## How does the path-length upset rate scale for a GaAs logic node?

**Question.** I estimate the soft-error rate of a GaAs node from the LET spectrum and the chord-length distribution of its sensitive volume. Sometimes the rate seems to follow the node's surface, sometimes its volume. Which is right, where are the crossovers, and how does the pair-creation energy enter?

## Answer

For a spectrum falling as $1/L^2$ between two widely separated cutoffs, both are right, in different ranges of critical charge. A thin node has a third range, and the rate ends at a finite charge.

### Conventions and the rate integral

Let $L$ be the energy deposited per unit length and $f(L)$ the omnidirectional differential flux, so that the flux per solid angle is $f/4\pi$. The flux is isotropic and uniform. Particles cross the convex volume on straight lines at constant $L$, and the node collects the charge created inside it and no other. With pair-creation energy $w$, a path of length $s$ yields the charge $kLs$, where $k=e/w$. An upset needs $kLs>Q_c$.

For a direction $\mathbf u$, let $\alpha(s,\mathbf u)$ be the projected area over which the chord exceeds $s$. At $s=0$ this is the full projection. A surface element projects with the weight $|\mathbf n\cdot\mathbf u|$, whose directional mean is 1/2, and each line meets the surface twice, so the mean projection is $S/4$. Hence $\langle\alpha\rangle=(S/4)P(s)$, where $P(s)$ is the probability that a chord is longer than $s$, and

$$R=\frac S4\int f(L)\,P\!\left(\frac{Q_c}{kL}\right)dL. \tag{1}$$

### Dimensional analysis

Take a box with sides $a\ge b\ge t$, volume $V$, diagonal $d$ and $p=a+b+t$. Take the model spectrum $f=A/L^2$ for $L_1\le L\le L_2$, zero elsewhere. Its total flux is $\Phi=A(1/L_1-1/L_2)$. Define

$$s_1=\frac{Q_c}{kL_1},\qquad s_2=\frac{Q_c}{kL_2},\qquad \ell=\frac{4V}{S}.$$

Charge and pair energy enter through the threshold energy $Q_c/k=wQ_c/e$. The dimensionless rate $R/(\Phi S)$ is therefore a function of $s_1/\ell$, $s_2/\ell$, $b/a$ and $t/a$. Doubling $w$ has the same effect as doubling $Q_c$.

### One function covers all regimes

Shift the body by $s\mathbf u$ and let $g(s,\mathbf u)$ be its overlap with the original. A chord of length $\sigma$ contributes $\max(\sigma-s,0)$ per unit projected area, so $-\partial g/\partial s=\alpha$. With $C(s)=\langle g\rangle$ this gives $(S/4)P=-C'(s)$. Substituting $s=Q_c/(kL)$ in (1) turns $f\,dL$ into $(Ak/Q_c)\,ds$, with the limits put in ascending order, and

$$R=\frac{Ak}{Q_c}\,[\,C(s_2)-C(s_1)\,]. \tag{2}$$

For the box, $C(s)$ is the directional mean of $\prod_i\max(a_i-s|u_i|,0)$, with $a_i=a,b,t$. It vanishes for $s\ge d$. For $s\le t$ no factor is cut off, and the means $\langle|u_1|\rangle=1/2$, $\langle|u_1u_2|\rangle=2/(3\pi)$, $\langle|u_1u_2u_3|\rangle=1/(4\pi)$ give

$$C(s)=V-\frac{S s}{4}+\frac{2p\,s^2}{3\pi}-\frac{s^3}{4\pi}. \tag{3}$$

### The regimes and their corrections

**A. Low threshold, $s_1\le t$: surface scaling.** Equations (2) and (3) give

$$R=\Phi\left[\frac S4-\frac{2p}{3\pi}(s_1+s_2)+\frac{s_1^2+s_1s_2+s_2^2}{4\pi}\right].$$

As $Q_c\to0$, every crossing upsets the node. The leading correction is linear in $Q_c$ and in $w$.

**B. Middle range, $s_1\ge d$ and $s_2\le t$: volume scaling.** Now $C(s_1)=0$, so

$$R=\frac{AkV}{Q_c}\left[1-\frac{s_2}{\ell}+\frac{2p\,s_2^2}{3\pi V}-\frac{s_2^3}{4\pi V}\right].$$

At fixed $A$ the lower cutoff $L_1$ has dropped out. For $L_2\to\infty$ the bracket tends to 1, and the leading correction to $R$ is $-AS/(4L_2)$.

**C. Thin plate, $s_1\ge d$ and $t<s_2\le b$: oblique paths.** Let $u$ be the cosine to the plate normal. The factor $t-su$ restricts the directions to $u<t/s$. Averaging over azimuth gives

$$C(s)=\int_0^{t/s}(t-su)\left[ab-\frac{2(a+b)s\sqrt{1-u^2}}{\pi}+\frac{s^2(1-u^2)}{\pi}\right]du. \tag{4}$$

For $t\ll s_2$ the square root tends to 1, and

$$R\simeq\frac{Ak^2L_2\,ab\,t^2}{2Q_c^2}\left[1-\frac{2s_2}{\pi}\left(\frac1a+\frac1b\right)+\frac{s_2^2}{\pi ab}\right].$$

The bracket holds the edge corrections. The terms dropped from it are of order $(t/s_2)^2$.

**D. End of the rate, $s_2\to d$ from below.** Put $x_i=a_i-su_i$ and $\delta=d-s$. To first order the allowed directions form the triangle $\sum_i a_ix_i=d\,\delta$ with $x_i\ge0$. The integral of $x_1x_2x_3$ over its area is $d^6\delta^5/(5!\,V^2)$. Multiplying by $2/(\pi d^2)$ for the mean over an octant gives

$$R\simeq\frac{Ak}{Q_c}\,\frac{d^4(d-s_2)^5}{60\pi V^2}.$$

For $s_2\ge d$ the rate is zero. Raising $L_2$ through $Q_c/(kd)$ switches the rate on with this fifth power.

Between these ranges (2) still holds, with $C$ taken from its definition.

### Scaling and crossovers

If all three sides grow by a factor $\lambda$ at fixed spectrum, (2) gives

$$R(\lambda a,\lambda b,\lambda t;Q_c)=\lambda^2R(a,b,t;Q_c/\lambda).$$

The leading terms therefore scale as follows.

| Regime | Power of $Q_c$ or $w$ | Power of $\lambda$ |
|---|---:|---:|
| A, surface | 0 | 2 |
| B, volume | −1 | 3 |
| C, thin plate | −2 | 4 |

At fixed $a$ and $b$, the leading rate is linear in $t$ in regime B and quadratic in regime C.

Equating neighbouring leading terms gives the crossovers $Q_{AB}$ and $Q_{BC}$, and $s_2=d$ gives the end point $Q_{\rm end}$:

$$Q_{AB}=\frac{k\ell}{1/L_1-1/L_2},\qquad Q_{BC}=\frac{kL_2t}{2},\qquad Q_{\rm end}=kL_2d.$$

All three are proportional to $1/w$.

### Numbers for a GaAs model node

The gap of GaAs at 300 K is 1.42 eV (compiled value, Wing 2021). I assume a pair-creation energy of 3 times the gap, so $w$ = 4.26 eV. The other model parameters are also assumed:

- sides of 4000 nm, 2000 nm and 500 nm
- LET limits of 100 eV/nm and 10000 eV/nm
- a total flux of 1 × 10⁻⁴ cm⁻² s⁻¹

The mean chord is $\ell$ = 727 nm and the diagonal is $d$ = 4500 nm. The characteristic charges are

- $Q_{AB}$ = 2.76 × 10⁻¹⁵ C
- $Q_{BC}$ = 9.40 × 10⁻¹⁴ C
- $Q_{\rm end}$ = 1.69 × 10⁻¹² C

Three chosen critical charges, one in each of the first three regimes, give these rates per node:

| $Q_c$ (C) | Regime | Leading term (s⁻¹) | Rate from (2) (s⁻¹) |
|---:|---|---:|---:|
| 1 × 10⁻¹⁵ | A | 5.50 × 10⁻¹² | 5.14 × 10⁻¹² |
| 5 × 10⁻¹⁴ | B | 3.04 × 10⁻¹³ | 2.50 × 10⁻¹³ |
| 3 × 10⁻¹³ | C | 1.59 × 10⁻¹⁴ | 1.04 × 10⁻¹⁴ |

The last column uses (3) in the first two rows and (4) in the third. In the third row $s_2$ = 798 nm, and the leading term with its edge corrections gives 1.02 × 10⁻¹⁴ s⁻¹.

So for this model node, use the surface well below $Q_{AB}$ and the volume between $Q_{AB}$ and $Q_{BC}$. Well above $Q_{BC}$, grazing paths through the plate carry the rate, until it vanishes at $Q_{\rm end}$.

The crossover from surface to volume scaling, found by equating the leading terms of A and B, is plotted here together with the rate from (2). The sides are fixed at 4000 nm, 2000 nm and 500 nm, the LET limits at 100 eV/nm and 10000 eV/nm, the total flux at 1 × 10⁻⁴ cm⁻² s⁻¹ and $w$ at 4.26 eV. The rate passes smoothly from the surface term to the volume term and lies below both around $Q_{AB}$.

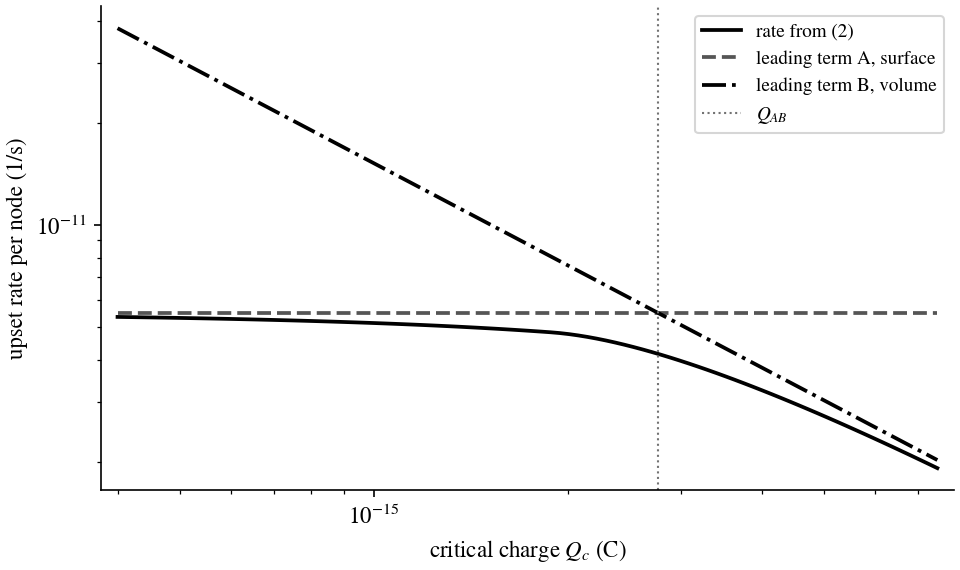

